# Largest interface-state density compatible with a target electron barrier on germanium

## Problem

A metal faces n-type germanium across a thin insulating gap. Interface states on the germanium side take electrons from the metal and thereby raise the electron barrier. The barrier is to be no higher than $\phi_t$ = 0.1 eV.

1. Find the barrier in a model made of one capacitor and one broadened level per interface site.
2. Find the largest density of interface states for which this model meets the target.
3. Evaluate the result for a model of ytterbium on n-type germanium.
4. Compare it with the general statement for a uniform spectrum of interface states, and extend it to an arbitrary spectrum.
5. Find the effect of a finite temperature on the bound.
6. Find the effect of the space charge in the germanium on the bound.

## Conventions and premises

The elementary charge is $q>0$. All formulas are in SI units: energies are in joules, a density of states $D$ counts states per joule and per square metre with spin included, and $\varepsilon_i$ is the absolute permittivity of the gap. Numerical results are converted to eV and cm⁻² eV⁻¹.

The contact is planar and in equilibrium, and the Fermi level $E_F$ of the metal is the zero of energy. The electron barrier $\phi=E_c-E_F$ is defined as the height of the conduction-band edge at the germanium surface above the Fermi level. A negative $\phi$ means that this edge lies below the Fermi level.

Two reference barriers are defined by

$$a=\phi_M-\chi,\qquad b=E_g-E_0 .$$

Here $\phi_M$ is the work function of the metal, $\chi$ the electron affinity of the semiconductor and $E_g$ its band gap. The energy $E_0$ is the height of the charge neutrality level above the valence-band edge; the interface states carry no net charge when they are filled up to this level. Thus $a$ is the unpinned barrier, found when there is no field in the gap, and $b$ is the fully pinned barrier, found when the Fermi level coincides with the neutrality level. The target satisfies $a<\phi_t<b$.

The premises are the following.

- **P1.** The metal is an ideal conductor and an electron reservoir of fixed work function. The gap is a charge-free linear dielectric of thickness $\delta$.
- **P2.** The interface states form one laterally uniform sheet on the germanium side of the gap and share the Fermi level of the metal. Their energies move rigidly with the band edges at the surface. The parameters $\chi$, $E_0$, $\delta$ and $\varepsilon_i$ are independent of the number of states.
- **P3.** States below the Fermi level are full and states above it are empty. Part 5 lifts this premise.
- **P4.** The germanium behind the sheet carries no charge. Part 6 lifts this premise.

## Solution

### 1. One capacitor and one level

**The model.** The sheet contains $N$ identical sites per unit area. Each site has one level, which holds up to one electron and is neutral when empty. The level is broadened into a rectangle of width $W$. Because the empty sheet is neutral, the lower edge of the rectangle is taken as the neutrality level, at the energy $b$ below $E_c$. Inside the rectangle the density of states is

$$D=\frac{N}{W},$$

and outside it is zero. The model has one variable, the number $n$ of electrons per unit area that have passed from the metal to the sheet, with $0\le n\le N$.

**The capacitor.** The sheet carries the charge $-qn$ per unit area and the metal carries $+qn$. By Gauss's law the field in the gap has the magnitude $qn/\varepsilon_i$ and points from the metal to the sheet. The electrostatic potential therefore falls by $qn\delta/\varepsilon_i$ across the gap, and every electron energy on the germanium side rises by $q^2n\delta/\varepsilon_i$. The barrier becomes

$$\phi=a+\frac{n}{D_0},\qquad D_0\equiv\frac{\varepsilon_i}{q^2\delta}. \tag{1}$$

The constant $D_0$ is the capacitance of the gap per unit area divided by $q^2$, and it has the dimension of a density of states.

**The energy.** Before any transfer, the lower edge of the level lies at $a-b$, which is below the Fermi level of the metal. Placing $n$ electrons in the level fills it to a height $n/D$ above this edge. With $E$ measured from the edge, the energy needed per unit area, apart from the electrostatic part, is

$$\int_0^{n/D}(a-b+E)\,D\,dE=-(b-a)\,n+\frac{n^2}{2D}.$$

The field in the gap stores the energy $(qn)^2\delta/(2\varepsilon_i)=n^2/(2D_0)$ per unit area. The total is

$$u(n)=-(b-a)\,n+\frac{n^2}{2}\left(\frac1D+\frac1{D_0}\right). \tag{2}$$

**The minimum.** Equation (2) is an upward parabola. Setting $du/dn=0$ puts its vertex at

$$n^*=(b-a)\,\frac{D\,D_0}{D+D_0}>0. \tag{3}$$

If $n^*\le N$, the vertex lies in the allowed range and is the equilibrium state. Inserting (3) into (1) then gives

$$\phi=\frac{D_0\,a+D\,b}{D_0+D}=S\,a+(1-S)\,b,\qquad S\equiv\frac{1}{1+q^2\delta D/\varepsilon_i}. \tag{4}$$

The barrier is a weighted mean of the unpinned and the fully pinned value. The weight $S=D_0/(D_0+D)$ equals the slope $\partial\phi/\partial\phi_M$ of the barrier against the work function.

As a check, (3) and (4) give $b-\phi=n^*/D$. The top of the filled part of the level lies at $\phi-b+n^*/D$, which is therefore zero: it coincides with the Fermi level of the metal. The same relation turns the condition $n^*\le N=DW$ into $b-\phi\le W$, which says that the Fermi level lies inside the rectangle.

If $n^*>N$, the energy decreases over the whole allowed range, and the minimum is the full level, $n=N$. Both cases are contained in

$$\boxed{\;\phi=a+\frac{\min(n^*,\,DW)}{D_0}\;} \tag{5}$$

At fixed $W$ both arguments of the minimum increase with $D$, so the barrier increases with $D$. Since $0<n^*<(b-a)D_0$, it lies strictly between $a$ and $b$ for every finite $D>0$.

### 2. The largest density of states

By (1), the requirement $\phi\le\phi_t$ is equivalent to a limit on the transferred charge:

$$n\le n_t,\qquad n_t\equiv D_0\,(\phi_t-a)=\frac{\varepsilon_i\,(\phi_t-a)}{q^2\delta}. \tag{6}$$

By (5), this limit is kept when at least one of the two numbers $n^*$ and $DW$ does not exceed $n_t$, and it is broken otherwise.

For the first number, insert (3) and multiply by the positive factor $(D+D_0)/D_0$:

$$(b-a)\,D\le(\phi_t-a)\,(D+D_0).$$

Collecting the terms in $D$ gives

$$(b-\phi_t)\,D\le(\phi_t-a)\,D_0=n_t .$$

The factor $b-\phi_t$ is positive, so division preserves the inequality and yields $D\le n_t/(b-\phi_t)$. For the second number the condition is $D\le n_t/W$. One of the two suffices, so the larger limit applies:

$$D\le\frac{n_t}{\min(W,\;b-\phi_t)}. \tag{7}$$

Suppose that the level is wide enough to reach the Fermi level when the barrier equals the target, that is, $W\ge b-\phi_t$. Then $W$ drops out of (7), and $\phi\le\phi_t$ is equivalent to

$$\boxed{\;D\le D_{\max}=\frac{\varepsilon_i\,(\phi_t-a)}{q^2\delta\,(b-\phi_t)}\;} \tag{8}$$

The bound is the number of electrons $n_t$ that the capacitor may take, divided by the energy interval $b-\phi_t$ that they fill. Inserting $D_{\max}$ into the definition of $S$ gives the same condition as a lower limit on the slope:

$$S\ge S_{\min}=\frac{b-\phi_t}{b-a}. \tag{9}$$

**Ends of the range.** As $\phi_t$ falls to $a$, the bound tends to zero, and as $\phi_t$ rises to $b$, it grows without limit. This agrees with $a<\phi<b$: a target at or below $a$ is missed for every $D>0$, and a target at or above $b$ is met for every $D$.

**Neither ingredient can be removed.** Without the capacitor, $\delta\to0$, the constant $D_0$ diverges and (1) gives $\phi=a$ for any number of sites, so no bound arises. Without the width, $W\to0$ at fixed $N$, condition (7) becomes $N\le n_t$. That is a bound on the number of sites, and it contains neither a density per unit energy nor the pinned barrier $b$. One capacitor and one level of width $W\ge b-\phi_t$ thus form a minimal model for (8).

### 3. Numbers for a model of Yb on n-Ge

The band gap of germanium is $E_g$ = 0.66 eV at 300 K (compiled value, Wing 2021), and it is held at this value throughout. The other parameters are assumed, so the results below belong to the model contact and are not material data for ytterbium on germanium.

| Assumed parameter | Value |
|---|---|
| Work function $\phi_M$ of the metal that stands for Yb | 2.6 eV |
| Electron affinity $\chi$ | 4.0 eV |
| Neutrality level $E_0$ above the valence-band edge | 0.1 eV |
| Gap thickness $\delta$ | 0.5 nm |
| Relative permittivity $\varepsilon_i/\varepsilon_0$ of the gap | 1 |

The width is assumed to be $W=b$, so that the level extends from the neutrality level to the conduction-band edge. The condition $W\ge b-\phi_t$ then holds because $\phi_t>0$.

The reference barriers are $a$ = −1.40 eV and $b$ = 0.560 eV, and the target lies between them. The capacitor may raise the band edge by $\phi_t-a$ = 1.50 eV, and the interval to be filled is $b-\phi_t$ = 0.460 eV.

Equation (1) gives $D_0$ = 1.11 × 10¹³ cm⁻² eV⁻¹. By (6), the largest permitted transfer is $n_t$ = 1.66 × 10¹³ cm⁻², at which the field in the gap is 3 V/nm. Equation (8) then gives $D_{\max}/D_0$ = 3.26, or

**$D_{\max}$ = 3.60 × 10¹³ cm⁻² eV⁻¹.**

At this limit there are $N=D_{\max}W$ = 2.02 × 10¹³ sites per cm², each with a mean occupation of 0.821. The smallest permitted slope is $S_{\min}$ = 0.235.

The table applies (3) and (4) to the limiting density and to four assumed trial densities. Each barrier is positive, so $b-\phi<W$ and the level is partly filled, as (4) requires.

| $D$ (cm⁻² eV⁻¹) | $S$ | $n^*$ (cm⁻²) | $\phi$ (eV) | Target |
|---|---|---|---|---|
| 3 × 10¹³ | 0.269 | 1.58 × 10¹³ | 0.0323 | met |
| 3.60 × 10¹³ | 0.235 | 1.66 × 10¹³ | 0.100 | met with equality |
| 5 × 10¹³ | 0.181 | 1.77 × 10¹³ | 0.205 | missed |
| 10¹⁴ | 0.0995 | 1.95 × 10¹³ | 0.365 | missed |
| 10¹⁵ | 0.0109 | 2.14 × 10¹³ | 0.539 | missed |

**Recovering the target.** When $D$ is fixed, (8) can be solved for the thickness or for the work function:

$$\delta\le\frac{\varepsilon_i\,(\phi_t-a)}{q^2D\,(b-\phi_t)},\qquad \phi_M\le\chi+\phi_t-\frac{D}{D_0}\,(b-\phi_t).$$

For $D$ = 5 × 10¹³ cm⁻² eV⁻¹, the target is recovered by thinning the gap to 0.360 nm or by lowering the work function to 2.02 eV, with all other parameters unchanged. At the original thickness, the limit on $\phi_M$ reaches zero at $D=D_0(\chi+\phi_t)/(b-\phi_t)$ = 9.85 × 10¹³ cm⁻² eV⁻¹. Above this density no metal of positive work function meets the target in the model.

**Dependence on the neutrality level.** The bound decreases as $b$ increases, and $b\le E_g$ for a neutrality level within the band gap. A density up to $n_t/(E_g-\phi_t)$ = 2.96 × 10¹³ cm⁻² eV⁻¹ therefore meets the target wherever in the gap that level lies.

### 4. Comparison with the general statement

Keep P1 to P4 and replace the rectangle by any bounded density of states $g(E)\ge0$, with $E$ measured upward from the neutrality level. States above this level are negative when full, and states below it are positive when empty. The Fermi level lies at $E=b-\phi$, so the excess number of electrons per unit area is

$$n(\phi)=\int_0^{b-\phi}g(E)\,dE .$$

Equation (1) followed from electrostatics and still holds. The equilibrium barrier is therefore a zero of

$$G(\phi)=\phi-a-\frac{n(\phi)}{D_0}. \tag{10}$$

Since $g\ge0$, the function $n(\phi)$ does not increase with $\phi$. Hence $G$ is continuous and rises with a slope of at least 1, so it has a single zero. That zero lies at or below $\phi_t$ when $G(\phi_t)\ge0$, and above $\phi_t$ otherwise. The target condition is thus equivalent to

$$n(\phi_t)\le n_t . \tag{11}$$

Dividing by $b-\phi_t$ turns this into

$$\bar g\equiv\frac{1}{b-\phi_t}\int_0^{b-\phi_t}g(E)\,dE\;\le\;\frac{\varepsilon_i\,(\phi_t-a)}{q^2\delta\,(b-\phi_t)}. \tag{12}$$

**Uniform spectrum.** For $g(E)=D$ at all energies, $n(\phi)=D(b-\phi)$. The zero of (10) is then the barrier (4), and (12) reads $D\le D_{\max}$. This is the general statement of the uniform interface-state model, and it is identical to the result (8) of the one-level model.

The reason for the agreement is visible in (12). The criterion involves the states in the window $0<E<b-\phi_t$, between the neutrality level and the position of the Fermi level at the target. A rectangle with $W\ge b-\phi_t$ and the uniform spectrum coincide throughout this window. States outside it can change the barrier, but they cannot move it from one side of the target to the other.

**Narrow level.** For $W<b-\phi_t$, the mean over the window is $\bar g=DW/(b-\phi_t)$. Condition (12) becomes $DW\le n_t$, which reproduces the other branch of (7). A level of assumed width 0.2 eV may thus have a density of up to 8.29 × 10¹³ cm⁻² eV⁻¹, which exceeds $D_{\max}$.

The density $D$ is varied in the figure, with the other parameters of Part 3 held fixed, to compare the barrier (4) of the uniform spectrum with the barrier (5) for a wide level, $W=b$, and for the narrow level, $W$ = 0.2 eV. Each level gives a lower barrier than the uniform spectrum while it is full, and joins that curve at $\phi=b-W$. The wide level joins below the target and so crosses it at the same $D_{\max}$, whereas the narrow level is still full when it reaches the target at 8.29 × 10¹³ cm⁻² eV⁻¹.

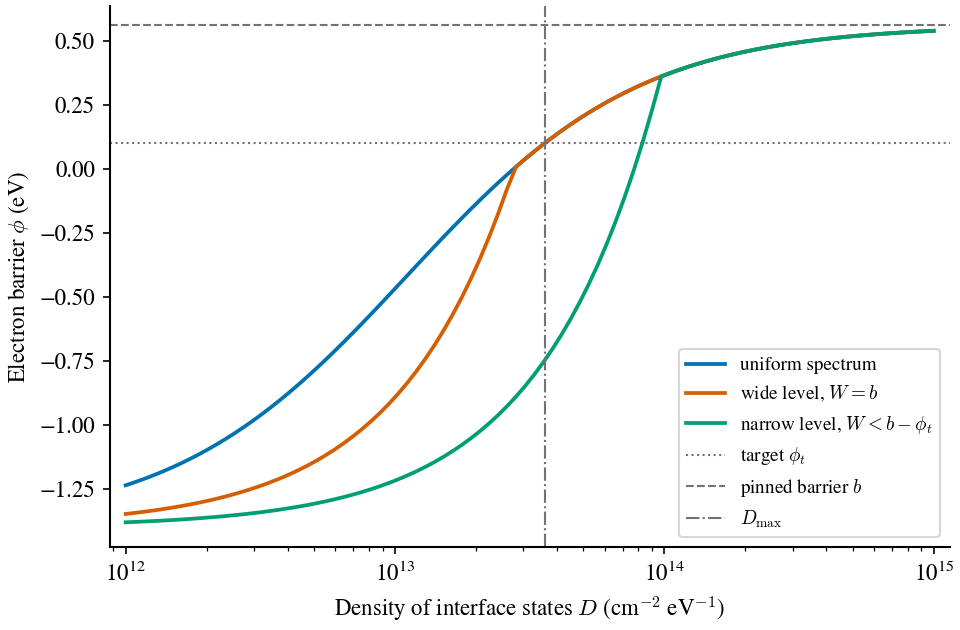

**Rising spectrum.** For $g(E)=g_1E$ at $E>0$ up to the conduction-band edge, the mean is $\bar g=g_1(b-\phi_t)/2$. The largest permitted coefficient is $g_1=2D_{\max}/(b-\phi_t)$, and the density at the top of the window is then $2D_{\max}$. For a non-uniform spectrum, $D_{\max}$ therefore limits the mean over the window, and the density at a single energy may exceed it.

### 5. Finite temperature

Replace P3 by the Fermi–Dirac occupation

$$f(E)=\frac{1}{1+e^{(E-x)/k_BT}},\qquad x\equiv b-\phi ,$$

where $k_B$ is the Boltzmann constant. An antiderivative of $f$ is $-k_BT\ln\left[1+e^{(x-E)/k_BT}\right]$. The occupation of every state falls as $\phi$ rises, so $G$ remains increasing and criterion (11) still applies.

For the uniform spectrum extending over all energies, subtract the empty states below the neutrality level from the full states above it:

$$n=D\int_0^\infty f\,dE-D\int_{-\infty}^0(1-f)\,dE=Dk_BT\,\ln\frac{1+e^{x/k_BT}}{1+e^{-x/k_BT}}=Dx .$$

The last step uses $1+e^{y}=e^{y}(1+e^{-y})$. The temperature cancels, so at fixed parameters (4) and (8) hold for the uniform spectrum at any temperature.

For the rectangle, the integral of $f$ runs from $0$ to $W$. At the target, where $x=x_t\equiv b-\phi_t$, criterion (11) gives

$$D\le\frac{n_t}{x_T},\qquad x_T\equiv k_BT\,\ln\frac{1+e^{x_t/k_BT}}{1+e^{(x_t-W)/k_BT}}. \tag{13}$$

At $T$ = 300 K, with $W=b$ and the parameters of Part 3, the effective interval is $x_T$ = 0.4595 eV, against $x_t$ = 0.4600 eV. The bound of the one-level model then lies 0.12 % above that of the uniform spectrum.

### 6. Space charge in the germanium

Now drop P4 and keep the uniform spectrum. Take the germanium to be semi-infinite, with permittivity $\varepsilon_s$, a uniform density $N_d$ of fully ionised donors, no holes, and electrons that obey Boltzmann statistics with an effective density of states $N_c$. In the neutral bulk the conduction-band edge lies at $\xi=k_BT\ln(N_c/N_d)$ above the Fermi level.

Let $v(z)$ be the rise of the band edge above its bulk value at depth $z$. Its surface value is $\psi=\phi-\xi$. The charge density is $qN_d\left(1-e^{-v/k_BT}\right)$, and Poisson's equation reads

$$\frac{d^2v}{dz^2}=\frac{q^2N_d}{\varepsilon_s}\left(1-e^{-v/k_BT}\right).$$

Multiply by $dv/dz$ and integrate from the bulk, where $v$ and its slope vanish:

$$\frac12\left(\frac{dv}{dz}\right)^2=\frac{q^2N_d}{\varepsilon_s}\left[v-k_BT\left(1-e^{-v/k_BT}\right)\right].$$

Write the space charge per unit area as $qp$. Integrating Poisson's equation over depth shows that $p$ equals $-\varepsilon_s/q^2$ times the slope $dv/dz$ at the surface. That slope has the sign opposite to $\psi$, so

$$p(\phi)=\operatorname{sgn}(\psi)\,\frac1q\sqrt{2\varepsilon_sN_d\left[\psi-k_BT\left(1-e^{-\psi/k_BT}\right)\right]}. \tag{14}$$

The derivative of the square bracket with respect to $\psi$ is $1-e^{-\psi/k_BT}$, which has the sign of $\psi$. Hence $p$ increases with $\phi$ on both sides of $\psi=0$.

Overall neutrality gives the metal the charge $q(n-p)$ per unit area, so $n-p$ replaces $n$ in (1). Function (10) becomes

$$G(\phi)=\phi-a-\frac{D\,(b-\phi)-p(\phi)}{D_0}. \tag{15}$$

It is still increasing, and the target condition $G(\phi_t)\ge0$ gives

$$D\le\frac{n_t+p(\phi_t)}{b-\phi_t}=D_{\max}\left[1+\frac{p(\phi_t)}{n_t}\right]. \tag{16}$$

For $\phi_t>\xi$ the surface is depleted at the target. Its positive charge compensates part of the charge in the sheet, so (8) is sufficient but no longer necessary. For $\phi_t<\xi$ electrons accumulate and $p(\phi_t)<0$, so (8) is necessary but no longer sufficient. For $\phi_t=\xi$ the bands are flat at the target, and (16) reduces to (8).

For numbers, take $\varepsilon_s/\varepsilon_0$ = 16.2 (static value at 300 K, compiled by the Ioffe Institute) and $T$ = 300 K. Assume $N_d$ = 10¹⁸ cm⁻³ and $N_c$ = 10¹⁹ cm⁻³. Then $\xi$ = 59.5 meV, and the band bending at the target is $\psi$ = 40.5 meV, so the surface is depleted.

Equation (14) gives $p(\phi_t)$ = 5.99 × 10¹¹ cm⁻². The bound (16) is 3.73 × 10¹³ cm⁻² eV⁻¹, which is 3.6 % above $D_{\max}$. With $D=D_{\max}$, the zero of (15) lies at $\phi$ = 0.0899 eV, below the target. The flat-band case occurs at $N_d=N_c\,e^{-\phi_t/k_BT}$ = 2.09 × 10¹⁷ cm⁻³.

## Result

Under P1 to P4, with $a<\phi_t<b$, the one-level model of width $W\ge b-\phi_t$ and the uniform interface-state model give the same necessary and sufficient condition for $\phi\le\phi_t$:

$$D\le\frac{\varepsilon_i\,(\phi_t-a)}{q^2\delta\,(b-\phi_t)} .$$

For the model of Yb on n-Ge with a target of 0.1 eV, the largest density is 3.60 × 10¹³ cm⁻² eV⁻¹ without space charge and 3.73 × 10¹³ cm⁻² eV⁻¹ with the space charge of Part 6.